# Best of k partners: what wafer-map matching gains in stack yield

## Set-up and claim

I bond one periphery wafer to one NAND wafer, site by site. Each wafer has $D$ sites and exactly $K=DY$ good dies, with $0<Y<1$. A stacked die is good when both of its dies are good, so bonding itself costs nothing in this model. I hold the periphery map fixed and choose its partner from a repository of $k$ NAND wafers. Each NAND map is a uniformly random choice of $K$ sites out of $D$, and the maps are independent of one another and of the periphery map.

Let $X_i$ be the number of good stacks with partner $i$, and let $M=\max_i X_i$. The $X_i$ are independent copies of a variable $X$ with

$$P(m)=\Pr(X=m)=\binom{K}{m}\binom{D-K}{K-m}\Big/\binom{D}{K}.$$

The yield I am after is $E[M]/D$. I claim

$$\frac{E[M]}{D}=Y^2+Y(1-Y)\sqrt{\frac{2\ln k}{D-1}}\,\bigl(1+o(1)\bigr),$$

where $Y$ is fixed, $D\to\infty$, $k\to\infty$ and $\ln k/D\to0$. The factor $1+o(1)$ belongs to the second term. The last condition is what I mean by the Gaussian range.

## Two facts for both routes

**Mean and variance.** Let $A_i$ be 1 if site $i$ is good on the partner and 0 otherwise. Then $E[A_i]=Y$ and $\mathrm{Var}\,A_i=Y(1-Y)$. The sum of all $D$ indicators is the constant $K$, so its variance vanishes, which forces each covariance to be $-Y(1-Y)/(D-1)$. $X$ is the sum of $A_i$ over the $K$ good periphery sites. Hence

$$\mu=E[X]=DY^2,$$

$$\sigma^2=KY(1-Y)\left[1-\frac{K-1}{D-1}\right]=\frac{D^2Y^2(1-Y)^2}{D-1}.$$

I write $\ell=\sqrt{2\ln k}$. In the stated limit $\ell\to\infty$ and $\ell/\sigma\to0$. Since $\sigma\ell/D$ is the second term of the claim, I have to show $E[M]-\mu=\sigma\ell(1+o(1))$.

**From a tail to a mean.** For any $a>0$,

$$E[M]-\mu\ \ge\ a\,\Pr(M\ge\mu+a)-\sigma. \qquad (1)$$

If $M\ge\mu+a$, then $M-\mu\ge a$. Otherwise $M-\mu\ge X_1-\mu\ge-|X_1-\mu|$. So in both cases $M-\mu$ is at least $a$ times the indicator of the event, minus $|X_1-\mu|$. Taking means and using $E|X_1-\mu|\le\sigma$ gives (1).

I also write $S(m)=\Pr(X\ge m)$. Independence gives $\Pr(M\ge m)=1-(1-S(m))^k$, which lies between $1-e^{-kS(m)}$ and $kS(m)$.

## Route 1: count the maps

Here I estimate the tail directly from factorials and then find the level that about one wafer in $k$ reaches.

**Ratio of neighbours.** Dividing successive probabilities,

$$r(m)=\frac{P(m+1)}{P(m)}=\frac{(K-m)^2}{(m+1)(D-2K+m+1)}.$$

This decreases as $m$ grows. Put $s^2=DY^2(1-Y)^2$ and $m=\mu+x$ with $x=zs$, where $z\to\infty$ and $z/\sqrt D\to0$. Then $K-m=DY(1-Y)-x$ and $D-2K+m=D(1-Y)^2+x$, so

$$\ln r=-\frac{x}{D}\left[\frac1{Y^2}+\frac2{Y(1-Y)}+\frac1{(1-Y)^2}\right]+O\!\left(\frac1D+\frac{x^2}{D^2}\right).$$

The bracket is $\left[\frac1Y+\frac1{1-Y}\right]^2=\frac1{Y^2(1-Y)^2}$. The first term is therefore $-x/s^2=-z/s$. The remainder is smaller by a factor that tends to zero, so $1-r(m)=(z/s)(1+o(1))$.

**One probability.** In factorials,

$$P(m)=\frac{K!^2\,(D-K)!^2}{D!\;m!\;(K-m)!^2\;(D-2K+m)!}.$$

Every argument is of order $D$, so Stirling's formula applies to each factorial. With $u=x/D$ it gives

$$P(m)=\frac{1+o(1)}{s\sqrt{2\pi}}\,e^{-D\,J(u)},$$

$$\begin{aligned}J(u)={}&(Y^2+u)\ln\!\left(1+\frac{u}{Y^2}\right)+\bigl((1-Y)^2+u\bigr)\ln\!\left(1+\frac{u}{(1-Y)^2}\right)\\&+2\bigl(Y(1-Y)-u\bigr)\ln\!\left(1-\frac{u}{Y(1-Y)}\right).\end{aligned}$$

Both $J$ and $J'$ vanish at $u=0$, and $J''(0)$ is the same bracket as before. Thus

$$D\,J(u)=\frac{Du^2}{2Y^2(1-Y)^2}+O(Du^3)=\frac{z^2}{2}\bigl(1+o(1)\bigr).$$

**The tail.** Since the ratios decrease, a geometric series bounds the tail from above:

$$S(m)\le\frac{P(m)}{1-r(m)}=\frac{1+o(1)}{z\sqrt{2\pi}}\,e^{-D\,J(u)}. \qquad (2)$$

For a lower bound I keep the first $N=\lfloor s/z\rfloor+1$ terms. Moving $m$ by $N$ changes $x$ by a vanishing fraction, so all ratios involved are at least $e^{-(z/s)(1+o(1))}$. At most $s/z$ of them are multiplied together, so each kept term is at least $e^{-1+o(1)}P(m)$. As $N\ge s/z$, I get $S(m)\ge (s/z)\,e^{-1+o(1)}P(m)$. The two bounds differ by a bounded factor, and therefore

$$\ln S(m)=-\frac{z^2}{2}\bigl(1+o(1)\bigr).$$

**The maximum.** Fix $0<\varepsilon<1$ and let $m_\pm$ be the smallest integers at or above $\mu+(1\pm\varepsilon)\ell s$. Rounding shifts $z$ by at most $1/s$. Then

$$kS(m_\pm)=\exp\!\left\{\ln k\,\bigl[1-(1\pm\varepsilon)^2(1+o(1))\bigr]\right\},$$

so $kS(m_+)\to0$ and $kS(m_-)\to\infty$.

For the upper side, decreasing ratios give $S(m_++j)\le r(m_+)^jS(m_+)$. Summing tail probabilities,

$$E[M]\le m_++k\sum_{j\ge1}S(m_++j)\le m_++\frac{kS(m_+)}{1-r(m_+)}.$$

The last term is $o(1)$ times a quantity of order $s/\ell$, which is $o(\ell s)$. For the lower side, $\Pr(M\ge m_-)\to1$, and (1) with $a=m_--\mu$ gives $E[M]-\mu\ge(1-\varepsilon)\ell s(1+o(1))-\sigma$. Since $\sigma/s\to1$ and $\ell\to\infty$, the subtracted $\sigma$ is $o(\ell s)$.

So $(E[M]-\mu)/(\ell s)$ is trapped between $1-\varepsilon$ and $1+\varepsilon$ in the limit, for every such $\varepsilon$. It tends to 1. Replacing $s$ by $\sigma$ changes nothing at this order, and the claim follows.

## Route 2: split the overlap into independent coins

This time I use no Stirling formula and no estimate of a single probability. I show that $X$ has the law of a sum of independent 0/1 variables, and then work with exponential moments.

**Real roots.** Let $G(v)=E[v^X]$. Leibniz's rule for the $K$-th derivative of a product gives

$$\frac{d^K}{dx^K}\Bigl[x^K(x+1)^{D-K}\Bigr]=K!\binom DK\,x^K(x+1)^{D-2K}\,G\!\left(1+\frac1x\right).$$

The polynomial on the left, before differentiation, has real roots only. By Rolle's theorem, counting multiplicities, so do its derivatives. Suppose $G$ had a non-real root $v$. Then $x=1/(v-1)$ would be non-real, hence different from $0$ and $-1$, and it would be a root of the derivative. That is a contradiction, so all roots of $G$ are real. Its coefficients are non-negative and $G(1)=1$, so no root is positive.

Write the roots as $-\rho_i$ with $\rho_i\ge0$. There are $K$ of them, since $P(K)>0$. With $p_i=1/(1+\rho_i)$,

$$G(v)=\prod_{i=1}^K\frac{v+\rho_i}{1+\rho_i}=\prod_{i=1}^K(1-p_i+p_iv).$$

This is the generating function of a sum of $K$ independent 0/1 variables with success probabilities $p_i$.

**Control of the exponential moment.** Let $\Lambda(t)=\ln E[e^{t(X-\mu)}]$. Then $\Lambda(0)=\Lambda'(0)=0$ and $\Lambda''(0)=\sigma^2$. For one coin, $\lambda(t)=\ln(1-p+pe^t)$. With $q=pe^t/(1-p+pe^t)$ I find

$$\lambda''=q(1-q),\qquad \lambda'''=\lambda''(1-2q),\qquad |\lambda'''|\le\lambda''.$$

Summing over the coins gives $|\Lambda'''|\le\Lambda''$. Integrating this inequality for $\ln\Lambda''$ from 0 to $t\ge0$,

$$\sigma^2e^{-t}\le\Lambda''(t)\le\sigma^2e^{t}. \qquad (3)$$

**Upper bound.** For $t>0$, Jensen's inequality and a sum over partners give

$$e^{t(E[M]-\mu)}\le E\!\left[e^{t(M-\mu)}\right]\le\sum_{i=1}^kE\!\left[e^{t(X_i-\mu)}\right]=k\,e^{\Lambda(t)}.$$

By (3), $\Lambda(t)\le\sigma^2t^2e^t/2$. Taking logarithms and setting $t=\ell/\sigma$,

$$E[M]-\mu\le\frac{\ln k}{t}+\frac{\sigma^2t\,e^t}{2}=\sigma\ell\,\frac{1+e^{\ell/\sigma}}{2}. \qquad (4)$$

This holds at finite $D$ and for any $k\ge2$. In the stated limit $\ell/\sigma\to0$, and the right side becomes $\sigma\ell(1+o(1))$.

**Lower bound.** Fix $0<\varepsilon<1$, put $\theta=(1-\varepsilon)\ell/\sigma$, and reweight the law of $X$:

$$P_\theta(m)=e^{\theta(m-\mu)-\Lambda(\theta)}P(m).$$

Under $P_\theta$ the mean is $\mu+\Lambda'(\theta)$ and the variance is $\Lambda''(\theta)$. Let $b=2\sqrt{\Lambda''(\theta)}$. By Chebyshev's inequality, the window $|X-\mu-\Lambda'(\theta)|\le b$ carries at least $\tfrac34$ of the weight of $P_\theta$. Undoing the reweighting inside this window gives

$$\Pr\bigl(X\ge\mu+\Lambda'(\theta)-b\bigr)\ge\tfrac34\exp\bigl[\Lambda(\theta)-\theta\Lambda'(\theta)-\theta b\bigr].$$

Since $\theta\to0$, (3) yields $\Lambda(\theta)=\tfrac12\sigma^2\theta^2(1+o(1))$, $\Lambda'(\theta)=\sigma^2\theta(1+o(1))$ and $b=2\sigma(1+o(1))$. The exponent is therefore

$$-(1-\varepsilon)^2\ln k\,(1+o(1))-O(\ell).$$

Multiplied by $k$, the probability tends to infinity, so some partner reaches the level $\mu+a$ with probability tending to 1. Here

$$a=\Lambda'(\theta)-b=(1-\varepsilon)\sigma\ell(1+o(1)).$$

Inequality (1) now gives $E[M]-\mu\ge(1-\varepsilon)\sigma\ell(1+o(1))$. Letting $\varepsilon\to0$ and combining with (4), I recover $E[M]-\mu=\sigma\ell(1+o(1))$. Division by $D$ gives the claim again.

## Numbers for the repository

I take $k=$ 50 NAND wafers, an assumed $D=$ 300 sites and an assumed single-wafer yield $Y=$ 0.8, so that $K=$ 240. At this size I can evaluate the mean maximum from the full law of $X$. With $F(m)=\Pr(X\le m)$,

$$E[M]=K-\sum_{m=0}^{K-1}F(m)^k.$$

| Quantity | Stack yield | Good stacks above a random partner |
|---|---|---|
| Random partner, mean | 0.6400 | 0 |
| Best partner, full law | 0.6615 | 6.44 |
| Best partner, leading formula | 0.6659 | 7.76 |
| Bound (4) | 0.6884 | 14.52 |

The full-law gain is 0.829 of the leading value, so for this model wafer the leading formula overstates what the repository delivers.

How much stack yield does a larger repository buy, and how far off is the leading formula along the way? The plot shows the mean yield with the best partner against $k$, from the full law and from the leading formula, with $D=$ 300 and $Y=$ 0.8 held fixed. The leading formula lies above the full law over the whole range shown, but the two draw closer towards its upper end.

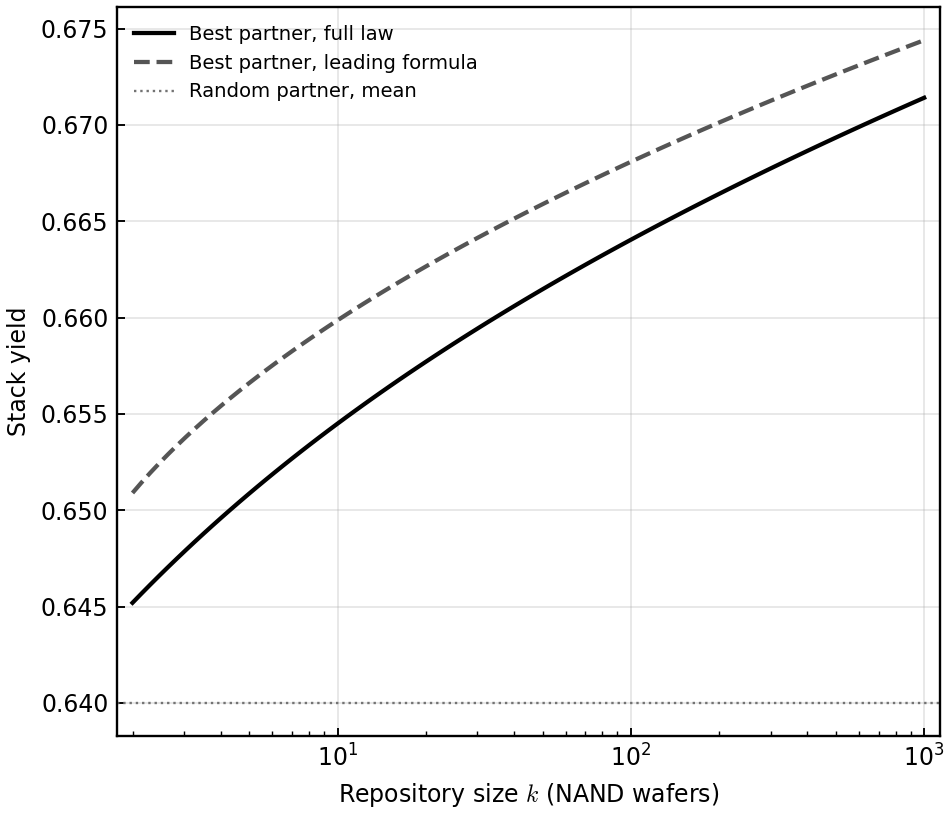

To see the limit take hold, I use a formal wafer with an assumed 10⁸ sites and the same $Y$. I solve for the level $x$ at which $k$ times the geometric bound $P(m)/(1-r(m))$ in (2) equals 1, with Stirling's formula for each factorial in $P(m)$ and $x$ taken as a real number.

| $\ln k$ | $x/(\ell s)$ |
|---|---|
| 10 | 0.8784 |
| 100 | 0.9826 |
| 1000 | 0.9993 |

The ratio climbs towards 1 along these rows.

Two consequences follow from the formula. At fixed $D$ and $Y$, doubling the leading gain takes $k^4$ wafers in place of $k$. And since $M\le K$, the stack yield cannot exceed $Y$. The leading formula reaches $Y$ at $\ln k=(D-1)/2$, so it must fail beyond that point.

## What each route assumes

**Both routes** assume the same model: fixed and equal good-die counts, uniformly random partner maps independent of each other and of the periphery map, a lossless bond, and one periphery wafer choosing from the whole repository. Both take $Y$ fixed, $D\to\infty$, $k\to\infty$ and $\ln k/D\to0$. They share the moments of $X$ and inequality (1).

**Route 1** further assumes that all four cell counts (good on good, good on bad, bad on good, bad on bad) grow in proportion to $D$ near the relevant level, so that Stirling's formula applies to each. Fixed $Y$ and $\ln k/D\to0$ ensure this. It uses the explicit ratio of neighbouring probabilities.

**Route 2** needs the real roots of $G$, which it proves from the fixed-count model. Its upper bound (4) uses neither a limit nor independence between the partners, since Jensen's inequality and the sum over partners require only that each $X_i$ has the law $P$. Independence between partners enters in its lower bound, and there the limit $\ell/\sigma\to0$ makes the reweighting weak enough for the variance to stay at $\sigma^2$ to leading order.